\section{The double-commutator identity of F12 theory}

\subsection{Premises and statement}

Atomic units are used: lengths are in bohr ($a_0$) and energies in hartree ($E_\mathrm{h}$). Two electrons have positions $\mathbf r_1$ and $\mathbf r_2$. We write $r\equiv r_{12}=|\mathbf r_1-\mathbf r_2|$ for their distance and $\mathbf e=(\mathbf r_1-\mathbf r_2)/r$ for the unit vector from electron 2 to electron 1. The nonrelativistic kinetic energy of the pair is
\begin{equation}
\hat T_{12}=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right),
\label{eq:dc-T}
\end{equation}
and commutators are defined by $[\hat A,\hat B]=\hat A\hat B-\hat B\hat A$. Spin labels are suppressed. Two premises are made.

\begin{enumerate}
\item[(P1)] The correlation factor $f(r)$ is real and acts by multiplication. It is twice continuously differentiable on $0\le r<\infty$, with one-sided derivatives at $r=0$, and $f$, $f'$ and $f''$ are bounded in magnitude by a polynomial in $r$. A prime denotes $d/dr$. The slope $f'(0)$ may differ from zero, so that $f$ may have a cusp.
\item[(P2)] The pair functions $u(\mathbf r_1,\mathbf r_2)$ and $v(\mathbf r_1,\mathbf r_2)$ belong to the space $\mathcal D$ of functions which, together with their first and second weak derivatives, remain square integrable after multiplication by any polynomial in the coordinates.
\end{enumerate}

On $\mathcal D$, integration by parts gives
\begin{equation}
\langle u|\hat T_{12}v\rangle
=\tfrac12\sum_{i=1}^{2}\langle\nabla_i u|\nabla_i v\rangle
=\langle\hat T_{12}u|v\rangle .
\label{eq:dc-sym}
\end{equation}
The kinetic matrix element between the explicitly correlated functions $fu$ and $fv$ contains the operator $f\hat T_{12}f$. We shall reduce this operator by proving that, on $\mathcal D$,
\begin{equation}
\bigl[f,[\hat T_{12},f]\bigr]=2\,(f')^2 .
\label{eq:dc-main}
\end{equation}

\subsection{Derivatives of the correlation factor}

For $r>0$ we have $\nabla_1 r=\mathbf e$ and $\nabla_2 r=-\mathbf e$, so the chain rule gives
\begin{equation}
\nabla_1 f=f'\,\mathbf e,\qquad \nabla_2 f=-f'\,\mathbf e .
\label{eq:dc-grad}
\end{equation}
Let $\partial_a$ denote the derivative with respect to a Cartesian component of $\mathbf r_1$. From $\partial_a e_b=(\delta_{ab}-e_ae_b)/r$ it follows that
\begin{equation}
\partial_a\partial_b f=f''e_ae_b+\frac{f'}{r}\left(\delta_{ab}-e_ae_b\right).
\label{eq:dc-hess}
\end{equation}
Each derivative transferred to electron 2 changes the sign once. Taking the trace therefore gives the same Laplacian for both electrons,
\begin{equation}
\nabla_1^2 f=\nabla_2^2 f=f''+\frac{2f'}{r}.
\label{eq:dc-lap}
\end{equation}

To include the coalescence point, fix $\mathbf r_2$, remove the ball $r<\varepsilon$, and integrate by parts against a smooth test function of compact support. The surface terms contain $f$ or a component of $\nabla_1 f$. Both are bounded near $r=0$ by (P1), and the surface has area $4\pi\varepsilon^2$, so these terms vanish as $\varepsilon\to0$. Equations~\eqref{eq:dc-grad}--\eqref{eq:dc-lap} thus hold for the weak derivatives, with no delta function at $r=0$.

The second derivatives of $fu$ contain $u$ multiplied by the $1/r$ term of Eq.~\eqref{eq:dc-hess}. Hardy's inequality in three dimensions, valid for square-integrable $w$ with square-integrable gradient, states that
\begin{equation}
\int\frac{|w|^2}{r^2}\,d^3r_1\le4\int|\nabla_1w|^2\,d^3r_1 .
\label{eq:dc-hardy}
\end{equation}
We take $w$ to be a polynomial times $u$ and integrate over $\mathbf r_2$. This shows that the singular term is square integrable with any polynomial weight. The remaining terms are products of polynomially bounded functions with $u$ or its derivatives. Hence $fu$ belongs to $\mathcal D$, and by repetition so does $f^2u$. Every operator product in Eq.~\eqref{eq:dc-main} is therefore defined on $\mathcal D$.

\subsection{The single and the double commutator}

For either electron the product rule reads
\begin{equation}
\nabla_i^2(fu)=f\,\nabla_i^2u+2\,(\nabla_if)\cdot\nabla_iu+(\nabla_i^2f)\,u .
\end{equation}
We sum over $i$, multiply by $-\tfrac12$ and subtract $f\hat T_{12}u$. With Eqs.~\eqref{eq:dc-grad} and \eqref{eq:dc-lap} the result is
\begin{equation}
[\hat T_{12},f]=-\left(f''+\frac{2f'}{r}\right)-f'\hat D,
\qquad
\hat D=\mathbf e\cdot(\nabla_1-\nabla_2).
\label{eq:dc-single}
\end{equation}
The single commutator consists of a multiplicative term, which diverges at $r=0$ if $f'(0)\neq0$, and a first-order differential operator.

The multiplicative term commutes with $f$, and so does the coefficient $f'$. It remains to commute $f$ with $\hat D$. By Eq.~\eqref{eq:dc-grad}, $\mathbf e\cdot(\nabla_1f-\nabla_2f)=2f'$, and the product rule gives
\begin{equation}
\hat D(fu)=2f'u+f\hat Du,
\qquad\text{that is,}\qquad
[f,\hat D]=-2f' .
\label{eq:dc-fD}
\end{equation}
Combining Eqs.~\eqref{eq:dc-single} and \eqref{eq:dc-fD}, we obtain
\begin{equation}
\bigl[f,[\hat T_{12},f]\bigr]=-f'\,[f,\hat D]=2\,(f')^2,
\end{equation}
which proves Eq.~\eqref{eq:dc-main}. The double commutator is a multiplicative operator and is bounded near $r=0$.

Written out term by term, the same double commutator is
\begin{equation}
\begin{split}
\bigl[f,[\hat T_{12},f]\bigr]
&=f\bigl(\hat T_{12}f-f\hat T_{12}\bigr)-\bigl(\hat T_{12}f-f\hat T_{12}\bigr)f\\
&=2f\hat T_{12}f-f^2\hat T_{12}-\hat T_{12}f^2 .
\end{split}
\end{equation}
Equating this to $2(f')^2$ and solving for the first term gives
\begin{equation}
f\hat T_{12}f=(f')^2+\tfrac12\left(\hat T_{12}f^2+f^2\hat T_{12}\right).
\label{eq:dc-fTf}
\end{equation}
We call $(f')^2$, which is half the double commutator, the local term.

\subsection{Matrix elements}

Since $f^2v$ belongs to $\mathcal D$, Eq.~\eqref{eq:dc-sym} lets the operator $\hat T_{12}$ in $\hat T_{12}f^2$ act on the bra. Equation~\eqref{eq:dc-fTf} becomes
\begin{equation}
\langle fu|\hat T_{12}|fv\rangle
=\langle u|(f')^2|v\rangle
+\tfrac12\langle\hat T_{12}u|f^2|v\rangle
+\tfrac12\langle u|f^2|\hat T_{12}v\rangle .
\label{eq:dc-me}
\end{equation}
If $u$ and $v$ are products of orbitals, $\hat T_{12}u$ and $\hat T_{12}v$ are sums of products in which one orbital has been differentiated. The right-hand side is then a sum of two-electron integrals over the multiplicative kernels $(f')^2$ and $f^2$.

Let $W$ be a real multiplicative potential made of bounded terms and Coulomb terms, so that $Wu$ is square integrable by Eq.~\eqref{eq:dc-hardy}. Because $W$ commutes with $f$, we have $fWf=\tfrac12(Wf^2+f^2W)$. Adding this to Eq.~\eqref{eq:dc-fTf} gives, for $\hat H_0=\hat T_{12}+W$,
\begin{equation}
f\hat H_0f=(f')^2+\tfrac12\left(\hat H_0f^2+f^2\hat H_0\right).
\label{eq:dc-H0}
\end{equation}
For a pair Fock operator $\hat H_0-\hat K_{12}$, with a nonlocal exchange operator $\hat K_{12}$, the term $-f\hat K_{12}f$ is to be added to the right-hand side. If $u$ satisfies $\hat H_0u=E_uu$, the expectation value of the symmetrised term in Eq.~\eqref{eq:dc-H0} is $E_u\langle u|f^2|u\rangle$, and therefore
\begin{equation}
\langle fu|\hat H_0-E_u|fu\rangle=\langle u|(f')^2|u\rangle .
\label{eq:dc-eig}
\end{equation}

\subsection{Linear and Slater-type factors}

The linear factor $f=r$ satisfies (P1) and has $f'=1$. Its local term is the unit operator:
\begin{equation}
r\,\hat T_{12}\,r=1+\tfrac12\left(\hat T_{12}r^2+r^2\hat T_{12}\right).
\label{eq:dc-lin}
\end{equation}
The Slater-type factor $f=-e^{-\gamma r}/\gamma$ with $\gamma>0$ also satisfies (P1) and has $f'=e^{-\gamma r}$. Its local term is $e^{-2\gamma r}=\gamma^2f^2$, so that
\begin{equation}
f\hat T_{12}f=e^{-2\gamma r}
+\frac{1}{2\gamma^2}\left(\hat T_{12}e^{-2\gamma r}+e^{-2\gamma r}\hat T_{12}\right).
\label{eq:dc-stg}
\end{equation}
All three integrals in Eq.~\eqref{eq:dc-me} then have the same kernel, a Slater function of doubled exponent. Adding a constant to $f$ leaves the commutators unchanged. The shifted factor $(1-e^{-\gamma r})/\gamma$ tends to $r$ as $\gamma\to0$ at fixed $r$, and its local term tends to the value 1 of Eq.~\eqref{eq:dc-lin}.

\subsection{Illustration: H$^-$ with a linear correlation factor}

For a fixed point nucleus of charge $Z$ at the origin, the Hamiltonian is
\begin{equation}
\hat H=\hat T_{12}-Z\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1r .
\end{equation}
We take the spatial part of a singlet trial function in the form
\begin{equation}
\psi=(1+c\,r)\,\phi,\qquad
\phi=\frac{\zeta^3}{\pi}\,e^{-\zeta(r_1+r_2)},
\end{equation}
with real $c$ and $\zeta>0$. The function $\phi$ is normalised. It belongs to $\mathcal D$, because it decays exponentially and the $1/r_i$ singularities of its second derivatives are square integrable. By Eq.~\eqref{eq:dc-single}, the part of $\hat H\psi$ that diverges at $r=0$ is $(1-2c)\phi/r$. It vanishes at the cusp value $c=\tfrac12$; here $c$ is left free as a variational parameter.

The radial Laplacian applied to each exponential gives
\begin{equation}
\hat T_{12}\phi=\left[\zeta\left(\frac1{r_1}+\frac1{r_2}\right)-\zeta^2\right]\phi .
\label{eq:dc-Tphi}
\end{equation}
The matrix elements therefore reduce to the moments $M_n=\langle\phi|r^n|\phi\rangle$ and $U_n=\langle\phi|r^n(1/r_1+1/r_2)|\phi\rangle$, with integer $n\ge-1$. We introduce $s=r_1+r_2$ and $t=r_1-r_2$, whose ranges are $|t|\le r\le s$. After integration over the orientation of the triangle formed by the three particles, the volume element is $\pi^2(s^2-t^2)\,r\,ds\,dt\,dr$. Also, $1/r_1+1/r_2=4s/(s^2-t^2)$. Integrating first over $t$, then over $r$ and $s$, we find
\begin{equation}
\begin{aligned}
M_n&=\zeta^6\int_0^\infty\! ds\,e^{-2\zeta s}\int_0^s\! dr\,r^{n+1}\left(2s^2r-\tfrac23r^3\right)
=\frac{(n+2)!\,(n+4)(n+6)}{48\,(2\zeta)^n},\\
U_n&=8\zeta^6\int_0^\infty\! ds\,s\,e^{-2\zeta s}\int_0^s\! dr\,r^{n+2}
=\frac{\zeta\,(n+2)!\,(n+4)}{4\,(2\zeta)^n}.
\end{aligned}
\end{equation}
The values needed are
\begin{equation}
\begin{gathered}
M_{-1}=\frac{5\zeta}{8},\qquad M_0=1,\qquad M_1=\frac{35}{16\zeta},\qquad M_2=\frac{6}{\zeta^2},\\
U_0=2\zeta,\qquad U_1=\frac{15}{4},\qquad U_2=\frac{9}{\zeta}.
\end{gathered}
\end{equation}

We label the basis functions $\phi$ and $r\phi$ by 0 and 1. Equation~\eqref{eq:dc-Tphi} gives the kinetic elements $T_{00}=\zeta U_0-\zeta^2M_0=\zeta^2$ and $T_{01}=\zeta U_1-\zeta^2M_1=25\zeta/16$. The element with a correlation factor on both sides follows from Eq.~\eqref{eq:dc-me} with $f=r$:
\begin{equation}
T_{11}=\langle r\phi|\hat T_{12}|r\phi\rangle=1+\zeta U_2-\zeta^2M_2=1+9-6=4 .
\label{eq:dc-T11}
\end{equation}

The gradient form in Eq.~\eqref{eq:dc-sym} provides an independent check. With $\theta$ the angle between $\mathbf r_1$ and $\mathbf r_2$, direct differentiation gives
\begin{equation}
\tfrac12\sum_{i=1}^2|\nabla_i(r\phi)|^2
=\left[1+\zeta^2r^2-\zeta(r_1+r_2)(1-\cos\theta)\right]\phi^2 .
\end{equation}
In the density $\phi^2$ the term in $\cos\theta$ averages to zero and the mean of $r_1+r_2$ is $3/\zeta$. The integral is $1+6-3=4$, in agreement with Eq.~\eqref{eq:dc-T11}.

The overlap matrix is $S_{jk}=M_{j+k}$, and the Hamiltonian matrix $H_{jk}=T_{jk}-ZU_{j+k}+M_{j+k-1}$ has the elements
\begin{equation}
\begin{gathered}
H_{00}=\zeta^2-2Z\zeta+\frac{5\zeta}{8},\qquad
H_{01}=\frac{25\zeta}{16}-\frac{15Z}{4}+1,\\
H_{11}=4-\frac{9Z}{\zeta}+\frac{35}{16\zeta}.
\end{gathered}
\end{equation}
The secular equation $\det(H-ES)=0$ is the quadratic $aE^2-bE+d=0$, with $a=M_2-M_1^2>0$, $b=H_{00}M_2+H_{11}-2H_{01}M_1$ and $d=H_{00}H_{11}-H_{01}^2$. Its lower root and the corresponding coefficient are
\begin{equation}
E=\frac{b-\sqrt{b^2-4ad}}{2a},\qquad
c=-\frac{H_{00}-E}{H_{01}-EM_1}.
\label{eq:dc-root}
\end{equation}

For H$^-$ we set $Z=1$. By the Hunziker--van Winter--Zhislin theorem, the continuous spectrum of $\hat H$ begins at the ground-state energy of the hydrogen atom, $-\tfrac12\,E_\mathrm{h}$. Without the correlation factor, the energy $H_{00}$ has its minimum $-(Z-\tfrac{5}{16})^2=-0.47266\,E_\mathrm{h}$ at $\zeta=Z-\tfrac{5}{16}$, which lies above this threshold. With the correlation factor, numerical minimisation of $E$ in Eq.~\eqref{eq:dc-root} over $\tfrac12\le\zeta\le\tfrac32$ gives
\begin{equation}
\zeta=0.8257\,a_0^{-1},\qquad
c=0.4934\,a_0^{-1},\qquad
E=-0.50878\,E_\mathrm{h}.
\end{equation}
This energy lies below the threshold. By the variational principle, $\hat H$ has a bound state whose electron detachment energy is at least $0.00878\,E_\mathrm{h}$, or $0.239$~eV.

At the minimum the squared norm is $\langle\psi|\psi\rangle=1+2cM_1+c^2M_2=5.756$, and the kinetic energy is $(T_{00}+2cT_{01}+c^2T_{11})/\langle\psi|\psi\rangle=0.5088\,E_\mathrm{h}$. The local term, which supplies one quarter of $T_{11}$, contributes $c^2/\langle\psi|\psi\rangle=0.0423\,E_\mathrm{h}$ to this kinetic energy. That is 4.8 times the margin by which the trial function binds the second electron.

The energy of the trial function is plotted against $\zeta$ at $Z=1$ for $c=0$, for the cusp value $c=\tfrac12$, and for the optimal $c$ of Eq.~\eqref{eq:dc-root} at each $\zeta$. The uncorrelated energy $H_{00}$ stays above the threshold $-\tfrac12\,E_\mathrm{h}$, whereas both correlated curves fall below it in an interval around $\zeta=0.8257\,a_0^{-1}$. They nearly coincide at the minimum, where the optimal coefficient $c=0.4934\,a_0^{-1}$ is close to the cusp value.

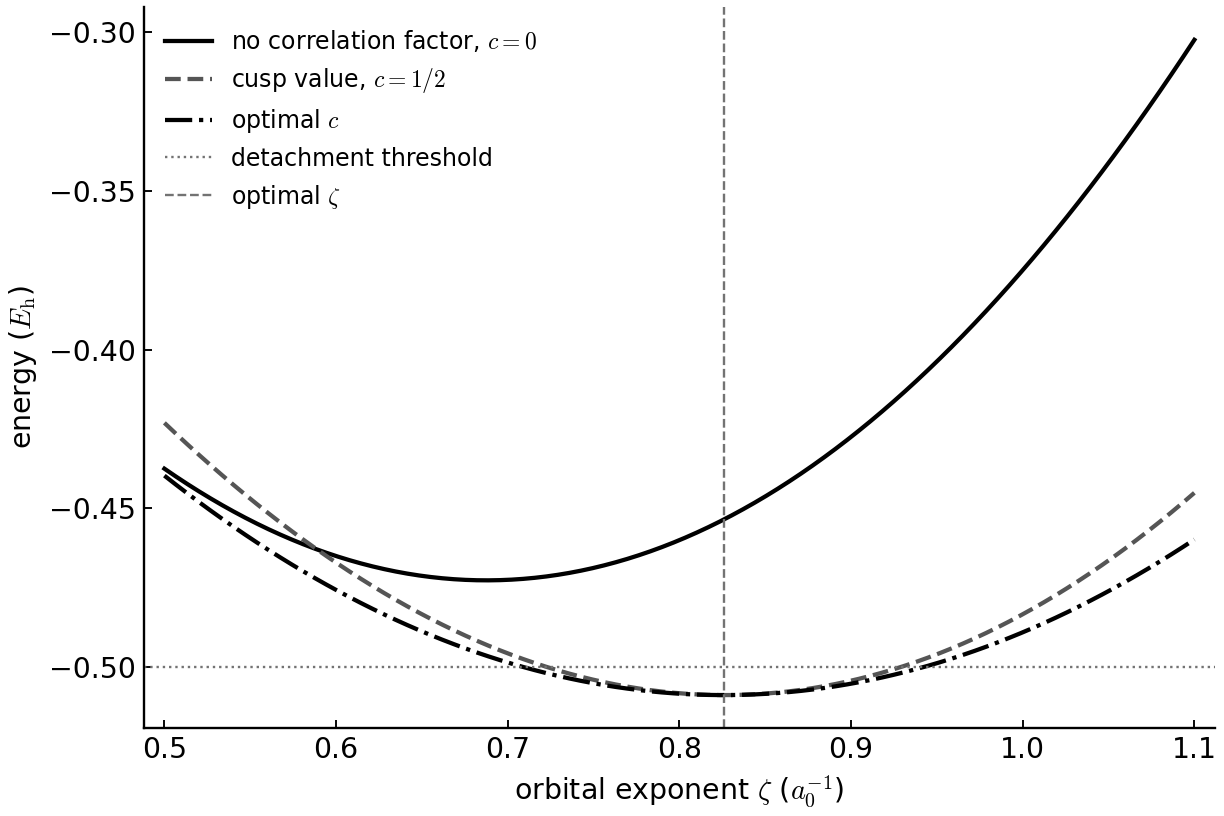

